**Problem.** Five identical fermions occupy a single shell with $j=11/2$, and a rotationally invariant Hamiltonian acts within that shell. Sorting the states by total projection $M$ leaves blocks of dimension $D(M)$. Sorting by total angular momentum $J$ as well leaves smaller blocks, of dimension $n(J)$, the number of multiplets with that $J$. Estimate the largest $n(J)$ from the exact state counts below, then test the method on $J=0$ for four fermions in $j=9/2$.

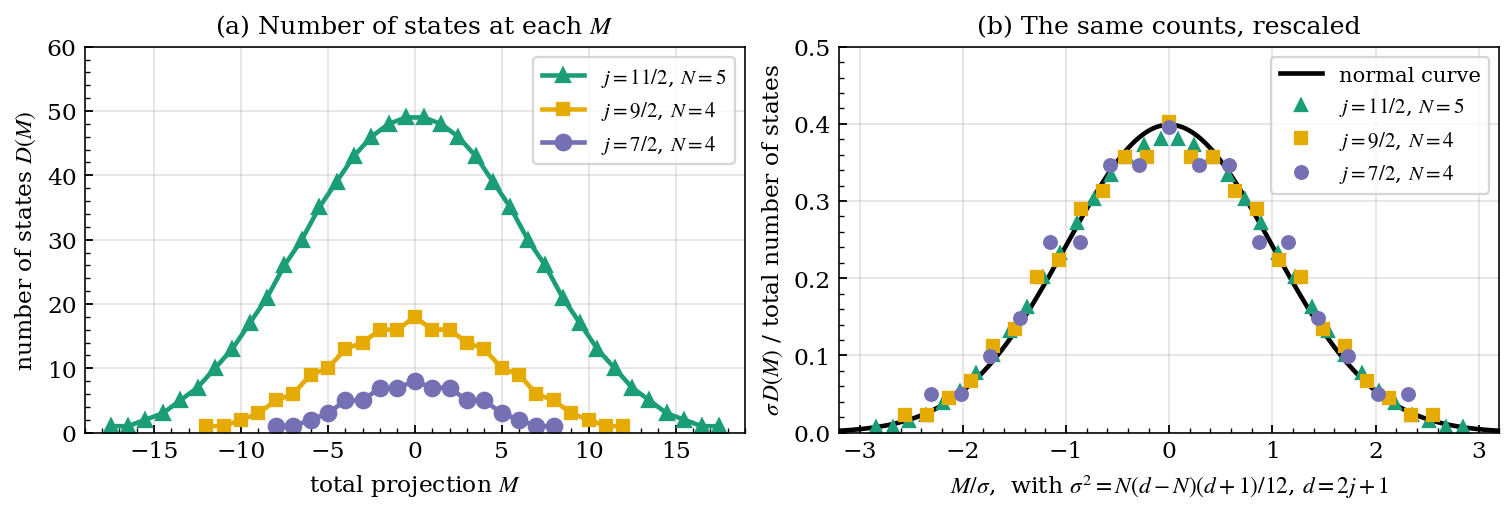

**Setting up.** Every multiplet with $J\ge M$ contributes one state at $M$. Passing from $M=J$ to $M=J+1$ therefore loses exactly the multiplets with that $J$:

$$n(J)=D(J)-D(J+1).$$

The block dimension is the downward step between neighbouring points on the right-hand side of panel (a).

**Estimate from the steps.** The teal curve is steep between $M=4.5$ and $M=9.5$, where it falls from about 39 to about 17. Five steps share a drop of 22, an average of 4.4. Since steps are integers, at least one must be 5 or more.

**Estimate from the normal curve.** With $\Omega=\binom{12}{5}=792$ states and $\sigma^2=5\cdot7\cdot13/12\approx37.9$, the smooth form is $D(M)\approx(\Omega/\sigma)\,\varphi(M/\sigma)$, where $\varphi$ is the black curve in panel (b). It is steepest at $M/\sigma=1$, where its slope has the same magnitude as its height $h$. Hence

$$n_{\max}\approx\frac{\Omega}{\sigma^2}\,h\approx20.9\,h.$$

Read $h$ above 1 on the horizontal axis: the result is about 5, for $J$ near $11/2$. Compare this with the top of the teal curve, the largest block at fixed $M$. Using $J$ reduces the largest dimension roughly tenfold.

**Test at $J=0$.** For $(9/2)^4$, $\Omega=210$ and $\sigma^2=22$. The smooth form gives

$$n(0)\approx\frac{210}{\sqrt{2\pi\cdot22}}\left(1-e^{-1/44}\right)\approx0.4.$$

Now read the step from the yellow square at $M=0$ to its neighbour in panel (a). It is several times larger, and the next step is flat, so $J=1$ is absent.

**Why the yellow points stagger.** Group the ten levels into adjacent pairs, $(-\tfrac92,-\tfrac72)$, $(-\tfrac52,-\tfrac32)$ and so on. If some pair holds one particle, move the particle in the lowest such pair to its partner level. This matches each such state with one whose $M$ differs by 1, so even and odd $M$ balance. The unmatched states have only full or empty pairs. There are $\binom52=10$ of them, all with even $M$.

Five particles always leave some pair half filled, so the teal counts have no such surplus. The normal curve sets the typical block size; for an even particle number, a particular $J$ needs the exact step.